Problem 1. The equation of state

Lecturer: Take N identical noninteracting particles in a d-dimensional volume V. A particle of momentum p has energy ε = a|p|^s, with positive constants a and s, and has w internal states of equal energy. Put ν = d/s, and let V be so large that sums over momenta become integrals. Write σ = +1 for bosons and σ = −1 for fermions, k for Boltzmann's constant, and z = exp(μ/kT) for the fugacity, with the chemical potential μ measured from ε = 0. For fermions z may be any positive number; for bosons we require z < 1 and no condensate. Find N, the pressure P and the internal energy U in terms of T, V and z.

Solution

Student: With Ω the area of the unit sphere in d dimensions and h Planck's constant, a momentum shell holds wVΩ p^(d−1) dp/h^d states. Changing the variable to ε gives the density of states

D(ε) = AV ε^(ν−1)/Γ(ν), with A = wΩ Γ(ν)/(s a^ν h^d).

With x = ε/kT, the mean occupation of a state is f = 1/(e^x/z − σ). But that depends on σ, so don't I need two calculations?

Lecturer: One family of functions covers both. With all integrals running from 0 to ∞, define for n > 0

g_n(z) = [1/Γ(n)] ∫ x^(n−1) f dx.  (1)

The grand potential is −PV = σkT ∫ D ln(1 − σz e^(−x)) dε. An integration by parts, whose boundary terms vanish, turns the right side into −(1/ν) ∫ εDf dε = −U/ν. Together with N = ∫ Df dε this gives

N = AV(kT)^ν g_ν,  P = A(kT)^(ν+1) g_(ν+1),  U = νPV.  (2)

For derivatives use z ∂f/∂z = −∂f/∂x = f(1 + σf). Another integration by parts gives, for n > 1,

g_(n−1) = z dg_n/dz = [1/Γ(n)] ∫ x^(n−1) f(1 + σf) dx.  (3)

For 0 < n ≤ 1 we take (3) as the definition of g_(n−1). All these functions are positive, because f and 1 + σf are positive.

Problem 2. The reversible adiabats

Lecturer: Keep N fixed from now on. Find the entropy S and the curves on which it is constant.

Solution

Student: Euler's relation TS = U + PV − μN and (2) give

S/(Nk) = (ν + 1) g_(ν+1)/g_ν − ln z.  (4)

So S/N depends on z alone. But that does not yet make z constant on an adiabat: the right side might take the same value at different z.

Lecturer: Then we prove that it is monotonic. Differentiating (4) with the help of (3) gives

dS = −Nk r d(ln z),  (5)

where

r = (ν + 1)Q − ν,  Q = g_(ν+1) g_(ν−1)/g_ν².

Consider the moments M_j = ∫ x^(ν−1+j) f(1 + σf) dx for j = 0, 1, 2. By (3) they equal Γ(ν + j) g_(ν+j−1). Their weight is positive and spread over a continuum of x, so the Cauchy–Schwarz inequality holds strictly:

M₀M₂/M₁² = (1 + 1/ν)Q > 1.

Multiplying by ν shows that r > 0. The entropy therefore falls strictly as z rises, and constant S means constant z.

Student: Then the g's in (2) are constant too. The first equation fixes VT^ν, the second fixes P/T^(ν+1), and I can eliminate T. On a reversible adiabat

z, VT^ν and PV^(1+1/ν) are constant.  (6)

The adiabatic exponent is γ_ad = 1 + 1/ν. How can σ have dropped out, when it changes every occupation number?

Lecturer: In a box expanded at fixed shape, each allowed momentum scales as V^(−1/d), so each level scales as V^(−1/ν). By (6), T and μ = kT ln z scale in the same way. Each level thus keeps its value of (ε − μ)/kT and with it its occupation, for either σ.

Problem 3. The heat capacities

Lecturer: Find C_V, C_P and their ratio.

Solution

Student: Can't I read the ratio off the adiabat, as C_P/C_V = 1 + 1/ν?

Lecturer: The thermodynamic identity is C_P/C_V = B_S/B_T, where the bulk moduli are −V ∂P/∂V at constant S and at constant T. Equation (6) gives B_S = γ_ad P, so your reading needs B_T = P, which we have not shown. Use C = T ∂S/∂T and (5) instead.

Student: At constant V the first equation of (2) keeps T^ν g_ν fixed, and at constant P the second keeps T^(ν+1) g_(ν+1) fixed. Logarithmic differentiation gives

(∂ ln z/∂ ln T)_V = −ν g_ν/g_(ν−1),
(∂ ln z/∂ ln T)_P = −(ν + 1) g_(ν+1)/g_ν.

Inserting these in (5), I get

C_V = Nk r ν g_ν/g_(ν−1),  C_P = Nk r (ν + 1) g_(ν+1)/g_ν.  (7)

The factor r is positive and cancels in the ratio:

C_P/C_V = (1 + 1/ν) g_(ν+1) g_(ν−1)/g_ν² = γ_ad Q.  (8)

Lecturer: The moduli give the same answer. At constant T, equation (2) yields d ln P = (g_ν/g_(ν+1)) d ln z and d ln V = −(g_(ν−1)/g_ν) d ln z. Hence B_T = P/Q and B_S/B_T = γ_ad Q. The statistics enters the ratio through the slope of the isotherm.

Problem 4. Can the ratio equal the exponent?

Lecturer: Decide whether Q = 1 at any allowed z, and find its limit as z → 0.

Solution

Student: For z < 1, expanding f in powers of z e^(−x) gives g_n = z + σz²/2^n + O(z³). Therefore

Q = 1 + σz/2^(ν+1) + O(z²).

As z → 0 we reach the Boltzmann gas, and C_P/C_V tends to γ_ad. But a first-order term does not stop Q from crossing 1 at larger z.

Lecturer: For that, let ⟨…⟩ denote the average over x with normalized weight proportional to x^(ν−1) f. Equations (1) and (3), taken at n = ν and at n = ν + 1, give

g_(ν−1)/g_ν = ⟨1 + σf⟩,  g_(ν+1)/g_ν = ⟨x⟩/⟨x(1 + σf)⟩.

Their product is Q, so

Q − 1 = σ [⟨x⟩⟨f⟩ − ⟨xf⟩]/⟨x(1 + σf)⟩.

The square bracket is minus one half of the average of (x − x′)(f(x) − f(x′)) over two independent values x and x′. Since f falls strictly with x, the bracket is positive, and Q − 1 has the sign of σ. Combined with the inequality of Problem 2, this gives at every allowed z

bosons: C_P/C_V > γ_ad,
fermions: 1 < C_P/C_V < γ_ad.

For ν = 3/2, where γ_ad = 5/3, equation (8) gives these values:

bosons, z = 0.1: C_P/C_V = 1.699
bosons, z = 0.5: C_P/C_V = 1.910
bosons, z = 0.8: C_P/C_V = 2.390
fermions, z = 0.1: C_P/C_V = 1.639
fermions, z = 10: C_P/C_V = 1.248
fermions, z = 1000: C_P/C_V = 1.061

All six states lie on adiabats with PV^(5/3) constant.

The boson and fermion ratios leave γ_ad = 5/3 on opposite sides as z grows from zero, the first climbing ever more steeply and the second falling slowly. The curves are equation (8) for ν = 3/2, drawn at fugacities below 1, where both gases are allowed. The horizontal line is the adiabatic exponent, which both gases share at every allowed z.

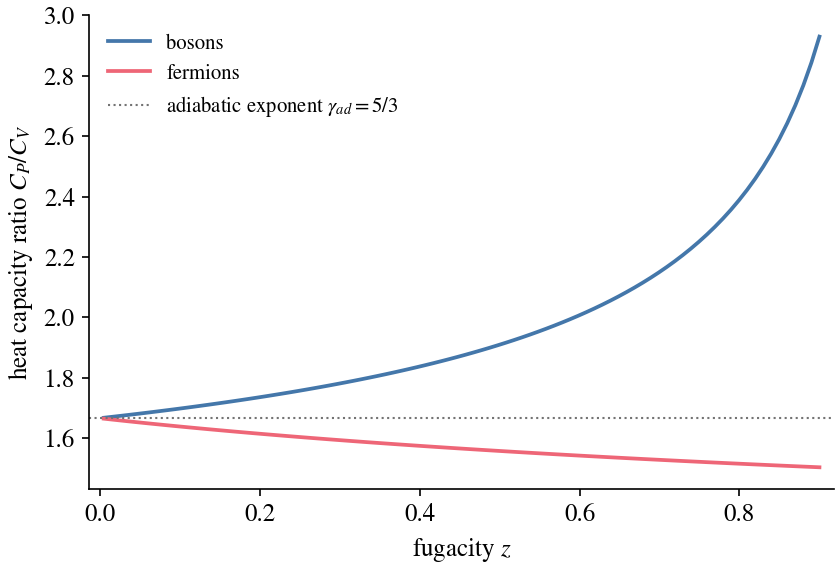

Problem 5. The degenerate Fermi gas

Lecturer: Find C_P/C_V and C_V for fermions when η = ln z is large. Use the Sommerfeld expansion

g_n = [η^n/Γ(n + 1)] [1 + π²n(n − 1)/(6η²) + O(η⁻⁴)],

which carries over to g_(ν−1) through (3).

Solution

Student: The prefactors contribute Γ(ν + 1)²/[Γ(ν + 2)Γ(ν)] = ν/(ν + 1) to Q. That makes r zero, and both heat capacities in (7) vanish. Doesn't this contradict r > 0?

Lecturer: You have found the limit η → ∞. At finite η, the terms in π²/(6η²) enter Q with the coefficient

(ν + 1)ν + (ν − 1)(ν − 2) − 2ν(ν − 1) = 2.

To this order C_P/C_V = 1 + π²/(3η²), and r = ν(C_P/C_V − 1) = νπ²/(3η²), which is positive. With g_ν/g_(ν−1) = η/ν at leading order, (7) becomes C_V = Nkνπ²/(3η).

As T → 0 the first equation of (2) becomes N/V = Aμ^ν/Γ(ν + 1), and this value of μ is the Fermi energy E_F. So η = E_F/kT at leading order, and for kT ≪ E_F

C_P/C_V ≈ 1 + (π²/3)(kT/E_F)²,  C_V ≈ (π²/3) νNk (kT/E_F).  (9)

The ratio tends to 1 as T → 0, while the adiabatic exponent stays at 1 + 1/ν.

Problem 6. The Grüneisen parameter

Lecturer: Define γ_G = V(∂P/∂U)_V = (V/C_V)(∂P/∂T)_V. Evaluate it, and relate it to the adiabats and to C_P/C_V.

Solution

Student: Since P = U/(νV), the definition gives

γ_G = 1/ν = s/d  (10)

at every allowed z. The Maxwell relation (∂P/∂T)_V = (∂S/∂V)_T turns the definition into γ_G = −(∂ ln T/∂ ln V)_S, which agrees with constant VT^ν. But in the Boltzmann limit γ_G equals C_P/C_V − 1. Why doesn't it go to zero with that difference in the degenerate Fermi gas?

Lecturer: A second factor connects them. Let β = (∂ ln V/∂T)_P be the volume expansion coefficient of the gas. Differentiate the first equation of (2) at constant P, using the derivative of ln z from Problem 3:

βT = −ν + (ν + 1)Q = r.

Equation (8) can therefore be written

C_P/C_V = 1 + r/ν = 1 + γ_G βT.  (11)

In the Boltzmann limit βT → 1. In the degenerate Fermi limit it is βT that goes to zero, while γ_G keeps the value 1/ν.

Problem 7. The electrons of a metal such as potassium

Lecturer: Model the conduction electrons as a free gas with d = 3, w = 2 and ε = p²/(2mₑ), where mₑ is the electron mass. Take an assumed density N/V = 1.4 × 10²⁸ m⁻³ and T = 300 K. Find γ_G, C_P/C_V, and the temperature rise when the electron gas, thermally isolated, is compressed reversibly by 1 percent in volume. Then bound the electrons' contribution to the thermal expansion of the model metal.

Solution

Student: Here s = 2 and ν = 3/2. By (10) the electronic Grüneisen parameter is γ_G = 2/3, whatever the density, and by (6) the adiabats keep TV^(2/3) and PV^(5/3) constant. The constant A is 2(2πmₑ)^(3/2)/h³, so with ħ = h/(2π)

E_F = ħ²(3π²N/V)^(2/3)/(2mₑ) = 2.12 eV.

Then kT/E_F = 0.0122, and (9) gives

C_P/C_V − 1 = 4.90 × 10⁻⁴,  C_V/V = 1.16 × 10⁴ J/(m³ K).

With the two heat capacities so close, shouldn't the compression leave the temperature almost unchanged?

Lecturer: Putting C_P/C_V − 1 in the exponent would predict a rise of 0.00148 K, but by (11) that exponent is too small by the factor βT. The adiabat from volume V to volume V′ gives T′ = T(V/V′)^(2/3), a rise of 2.02 K. The Fermi energy grows by the same factor as T, so the gas remains as degenerate as it was.

Student: Still, that C_P belongs to electrons held at their own pressure. In a metal the condition is on the total pressure, so β cannot be the expansion coefficient of the crystal.

Lecturer: For the crystal, take the free energy to be the sum of an electronic part and a lattice part, so that the pressures add. The electrons contribute

(∂P/∂T)_V = (2/3) C_V/V = 7760 Pa/K.

At zero total pressure, the volume expansion coefficient is the total (∂P/∂T)_V divided by the isothermal bulk modulus B of the whole crystal. For a cubic crystal the linear coefficient is one third of that, so its electronic part is

α_e = γ_G C_V/(3BV).

In terms of the cubic elastic constants, B = (C₁₁ + 2C₁₂)/3. Stability against shear requires C₁₁ > C₁₂, and hence B > C₁₂. Give the model the compiled room-temperature value for bcc potassium, C₁₂ = 3.14 GPa (listed by Blaschke), and treat it as an isothermal constant. Then

α_e < γ_G C_V/(3C₁₂V) = 0.824 ppm/K.

Student: That bound rests on the assumed density, so it is the model's. How does it compare with the whole expansion of potassium?

Lecturer: The compiled linear expansion coefficient of polycrystalline potassium at room temperature is 83.3 ppm/K (listed by Wikipedia). The model's electrons, with their Grüneisen parameter of 2/3, contribute at most 0.99 percent of that value.